Which magnetic point groups allow a linear magnetoelectric effect, and what form does the tensor take?

QUESTION

I am working through tensor properties of magnetic crystals and I am stuck on the linear magnetoelectric tensor α_ij, which links an electric polarisation to a magnetic field. My notes say that α_ij is axial and odd under time reversal, that its character is θ(g) det(g) χ_V(g)², and that 58 magnetic point groups allow it. They also say that it splits into a pseudoscalar, a toroidal vector and a quadrupole, and that -3'm' gives diag(α⊥, α⊥, α∥).

How do these statements follow from first premises, including the number of groups? And how would I use them for a polar ferrimagnet such as GaFeO3, say as a thin film between two electrodes?

ANSWER

The plan is to find how α transforms, project out its invariant part, count the groups in which that part is nonzero, and then treat the film.

1. Premises and conventions

Operations. An element of a magnetic point group is a pair: a real orthogonal 3×3 matrix g and a sign θ. For an unprimed operation θ = +1. For a primed one θ = −1, which means that g is combined with time reversal 1'. The symbol -1 is spatial inversion, and -n is an n-fold rotation followed by inversion. Thus -1' is inversion combined with time reversal.

Fields. E is a polar vector and even under time reversal. H is an axial vector and odd under time reversal. Hence

E → g E,   H → θ det(g) g H.

Energy. The crystal is in equilibrium in one chosen domain, at fixed temperature and zero stress, in uniform static fields. Its free energy density G(E,H) can be expanded in small fields and obeys

dG = −P_i dE_i − μ0 M_i dH_i   (SI units, repeated indices summed).

The mixed second-order term defines α:

G = … − α_ij E_i H_j + …

Differentiation gives the two magnetoelectric responses:

P_i = … + α_ij H_j,   μ0 M_j = … + α_ij E_i.

The same tensor serves both effects, with its first index electric and its second magnetic. Its unit is s/m.

Symmetry. The underlying laws are unchanged by rotations, inversion and time reversal. Each element of the magnetic point group M returns the ordered state to itself, up to a translation that a bulk density does not register.

2. The transformation law

Apply an element of M to the crystal and the fields together. The energy density is unchanged, and the crystal is the same as before, so

G(E,H) = G(gE, θ det(g) gH).

Compare the terms that are linear in both E and H:

α_ab E_a H_b = θ det(g) α_ij g_ia g_jb E_a H_b.

This holds for all small E and H, so α = θ det(g) gᵀ α g. Multiply by g from the left and gᵀ from the right. Since g gᵀ = 1 and the sign squares to one,

α = θ det(g) g α gᵀ   for every element of M.   (1)

Two consequences are immediate:

• For 1', g = 1 and θ = −1, so α = −α and α = 0.
• For unprimed -1, g = −1, det(g) = −1 and θ = +1. The two factors g cancel, so again α = −α and α = 0.

For -1' both signs are negative and their product is +1. This operation places no restriction on α.

3. The character and the number of free components

Let D(g) be the linear map α → θ det(g) g α gᵀ on the nine real components. Because θ and det(g) multiply when operations are combined, D is a representation of M. Primed operations also act linearly here, since the components are real.

The coefficient of α_ab in the new component ij is θ det(g) g_ia g_jb. The trace is found by setting a = i and b = j and summing:

character of D(g) = θ det(g) (tr g)² = θ det(g) χ_V(g)²,   with χ_V(g) = tr g.   (2)

Now form the average Π = (1/|M|) Σ D(g), where |M| is the number of elements.

• Multiplying Π by any D(h) merely reorders the sum, so D(h)Π = Π. Every tensor Πα is therefore invariant.
• If α is already invariant, each term returns α, so Πα = α.

Thus Π is a projector onto the allowed tensors. The trace of a projector is the dimension of its image, which gives

n = (1/|M|) Σ θ det(g) χ_V(g)².   (3)

The effect is allowed by symmetry when n > 0. Symmetry fixes the form of α and leaves the values of the n components free.

4. The three parts of α

Write α as

α_ij = t δ_ij + ε_ijk a_k + q_ij,

with t = α_ii/3, a_k = ½ ε_ijk α_ij, and q symmetric and traceless. Here ε_ijk is the permutation symbol. The numbers of components are 1 + 3 + 5 = 9.

Trace. Since tr(g α gᵀ) = tr α, t → θ det(g) t. This is a time-odd pseudoscalar.

Antisymmetric part. For an orthogonal matrix, ε_ijk g_ia g_jb = det(g) ε_abc g_kc. Hence

a_k → θ det(g) · det(g) g_kc a_c = θ g_kc a_c.

The two determinants cancel. So a is a polar, time-odd vector, the symmetry type of a toroidal moment.

Symmetric traceless part. q → θ det(g) g q gᵀ, which remains symmetric and traceless. It is a time-odd axial quadrupole.

No part mixes with another under any operation, so (1) can be imposed on each separately.

5. Counting the allowed groups

Define a rotation and a sign for each element:

R = det(g) g,   s = θ det(g).

R has determinant +1. Since det(g)² = 1, (1) becomes

α = s R α Rᵀ.   (4)

The rotations R of a group M form one of the eleven crystallographic rotation groups Q, listed in the table below. Four possible elements have R = 1: the identity, -1, 1' and -1'. Section 2 excludes -1 and 1' from an allowed group. Two cases remain.

Case A: -1' is absent. Each R comes from one element. M is fixed by Q together with two sign functions on Q, namely s(R) and d(R) = det(g). Both respect multiplication. Conversely, any such pair defines a group through g = d R and θ = s d.

Case B: -1' is present. Each R comes from two elements, which have the same s and opposite det(g). M is then fixed by Q and s alone.

In both cases (3) reduces to

n = (1/|Q|) Σ s(R) χ(R)²,   χ = 1 + 2 cos φ,

with φ the rotation angle. The values of χ² are 9 for the identity, 1 for a two-fold, 0 for a three-fold, 1 for a four-fold and 4 for a six-fold rotation.

A three-fold rotation has s³ = 1 and hence s = +1. Let u be the sign of the main generator, and let v be the sign of a second, independent one where it exists. Then:

Q = 1:    n = 9
Q = 2:    n = (9 + u)/2
Q = 3:    n = 9/3
Q = 4:    n = (9 + 1 + 2u)/4
Q = 6:    n = (9 + 8u + u)/6
Q = 222:  n = (9 + u + v + uv)/4
Q = 32:   n = (9 + 3u)/6, with u the sign of the two-folds
Q = 422:  n = (9 + 1 + 2u + 2v + 2uv)/8
Q = 622:  n = (9 + 8u + u + 3v + 3uv)/12
Q = 23:   n = (9 + 3)/12
Q = 432:  n = (9 + 3 + 6u + 6u)/24

In 23 the three two-folds are equivalent and the product of two is the third, so their sign is +1. In 432 the four-folds and the diagonal two-folds share the sign u.

Inserting the signs shows that n vanishes for u = −1 in 6, 622 and 432, and is positive in every other case.

Groups that differ by a rotation of the axes count once. This matters for three of the Q:

• In 222 the three axes can be permuted. For case A, either s is trivial, with d trivial or not (2 classes), or s is nontrivial, with d trivial, equal to s, or nontrivial and different from s (3 classes). For case B, s is trivial or not (2 classes).
• In 422 a rotation by π/4 exchanges the two families of horizontal two-folds. Of the 4·4 = 16 pairs (s,d), the 4 with u = +1 in both functions are unchanged, and the others join in twos. This leaves (16 + 4)/2 = 10 classes. The four functions s alone form 3 classes.
• In 622 a rotation by π/6 does the same. Two functions s are allowed, both unchanged by the exchange, with four functions d. This gives (8 + 4)/2 = 6 classes of pairs and 2 of s alone.

For the other Q, each allowed s combines with each d without further identification.

Q      allowed s   case A   case B
1      1 of 1      1        1
2      2 of 2      4        2
3      1 of 1      1        1
4      2 of 2      4        2
6      1 of 2      2        1
222    4 of 4      5        2
32     2 of 2      4        2
422    4 of 4      10       3
622    2 of 4      6        2
23     1 of 1      1        1
432    1 of 2      2        1

The columns add up to 40 and 18. Together they give 58 magnetic point groups that allow the linear effect.

6. The form in -3'm'

This group is generated by a three-fold rotation about z, a two-fold rotation about x, and -1'. The products of -1' with the rotations supply the elements -3' and m'. Since -1' gives no restriction, the two rotations decide.

The two-fold about x has g = diag(1, −1, −1). Equation (1) removes every component with exactly one index x. What remains is α_xx, α_yy, α_zz, α_yz and α_zy.

For the three-fold rotation, (1) says that α commutes with g. The pair (α_xz, α_yz) must therefore be unchanged by a rotation of 2π/3 in the plane. Only the zero vector has this property, so α_yz = 0. The same argument for (α_zx, α_zy) gives α_zy = 0. In the remaining xy block, the xy element of gα − αg is

sin(2π/3) (α_xx − α_yy) = 0,

so α_xx = α_yy. Hence

α = diag(α⊥, α⊥, α∥).

Formula (3) agrees: n = (9 + 3)/6 = 2. The toroidal vector is zero. The pseudoscalar is t = (2α⊥ + α∥)/3, and the quadrupole is (α⊥ − α∥)/3 times diag(1, 1, −2).

7. A polar ferrimagnet: the GaFeO3 setting

For GaFeO3 as a polar ferrimagnet I use a model with an assumed symmetry. Without magnetic order its point group is mm2, with the polarisation along z. The net magnetisation lies along x, and the ordered state keeps every operation compatible with these two directions.

All operations of mm2 preserve a polarisation along z. The magnetisation transforms as M → θ det(g) g M, which decides the primes:

• Mirror m_x, with g = diag(−1, 1, 1): det(g) g = diag(1, −1, −1). M_x is kept, so the mirror is unprimed.
• Mirror m_y, with g = diag(1, −1, 1): det(g) g = diag(−1, 1, −1). M_x is reversed, so a prime is needed.
• Two-fold 2_z, with g = diag(−1, −1, 1): M_x is reversed, so a prime is needed.

The magnetic point group is mm'2', with the symbols referring to x, y and z. Since these matrices are diagonal, (1) keeps α_ij when θ det(g) g_ii g_jj = +1 (no summation).

• m_x has θ det(g) = −1. It keeps the components with exactly one index x: xy, yx, xz, zx.
• 2_z' has θ det(g) = −1. It keeps the components with exactly one index z: xz, zx, yz, zy.
• m_y' is the product of these two and adds nothing.

The common components are α_xz and α_zx. Formula (3) confirms the number: n = (9 − 1 − 1 + 1)/4 = 2. Thus

P_z = … + α_zx H_x,   μ0 M_x = … + α_zx E_z,
P_x = … + α_xz H_z,   μ0 M_z = … + α_xz E_x.

The trace vanishes. The toroidal vector is a_y = (α_zx − α_xz)/2, along the direction of P × M. The quadrupole has q_xz = q_zx = (α_zx + α_xz)/2. Therefore α_zx = q_xz + a_y.

Now the numbers. Take a laterally extended film of thickness d = 30 nm, with z normal to its plane, between two electrodes. A voltage of 1.2 V, with the lower electrode positive, gives

E_z = V/d = 4.00 × 10⁷ V/m.

The assumed coefficients of the model are α_zx = 8 × 10⁻¹² s/m and α_xz = 3 × 10⁻¹² s/m. With H = 0, the magnetisation changes by

ΔM_x = α_zx E_z/μ0 = 255 A/m,   or μ0 ΔM_x = 0.320 mT.

The toroidal part a_y contributes 31.2 % of this change, and the quadrupole part contributes the rest.

For the inverse effect, short the electrodes so that E_z = 0, and apply H_x = 4 × 10⁵ A/m in the plane. The polarisation changes by

ΔP_z = α_zx H_x = 3.20 × 10⁻⁶ C/m².

Since D_z = P_z at E_z = 0, the charge per area on each electrode changes by this magnitude, which equals 2.00 × 10⁹ elementary charges per cm².

Finally, apply 1' to the whole ordered state. The polarisation stays, the magnetisation reverses, and α becomes −α. In that domain the same voltage gives ΔM_x = −255 A/m, and the same H_x gives a ΔP_z of opposite sign.

The plot below shows ΔM_x against the voltage for the two domains, with H = 0, d = 30 nm and α_zx = ±8 × 10⁻¹² s/m. Both responses are straight lines through the origin, with opposite slopes. Reversing the voltage therefore changes the sign of ΔM_x in each domain, just as exchanging the domains does at fixed voltage.

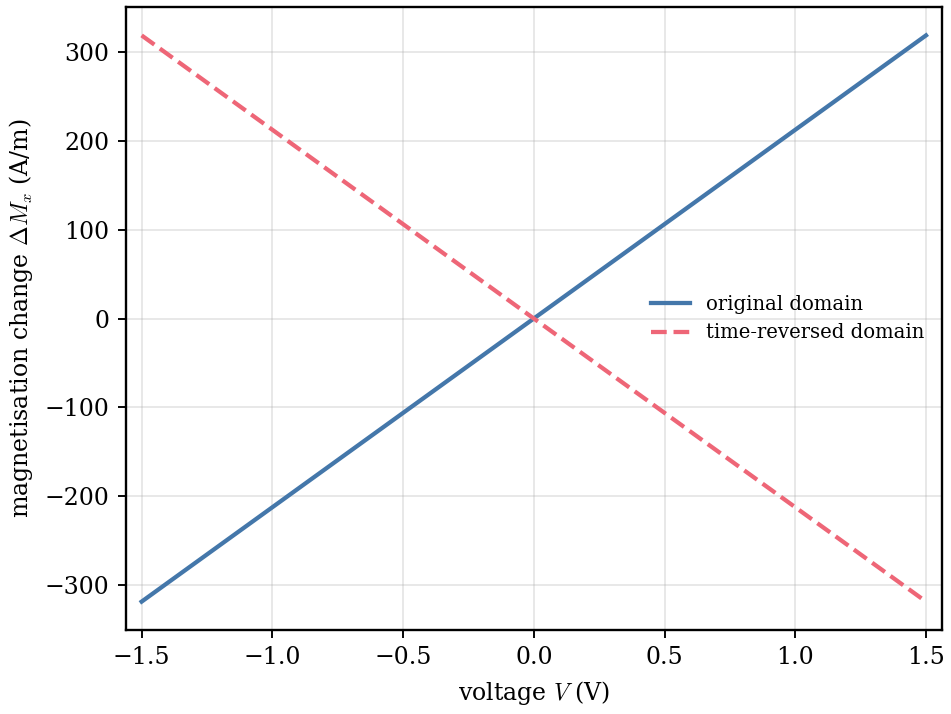

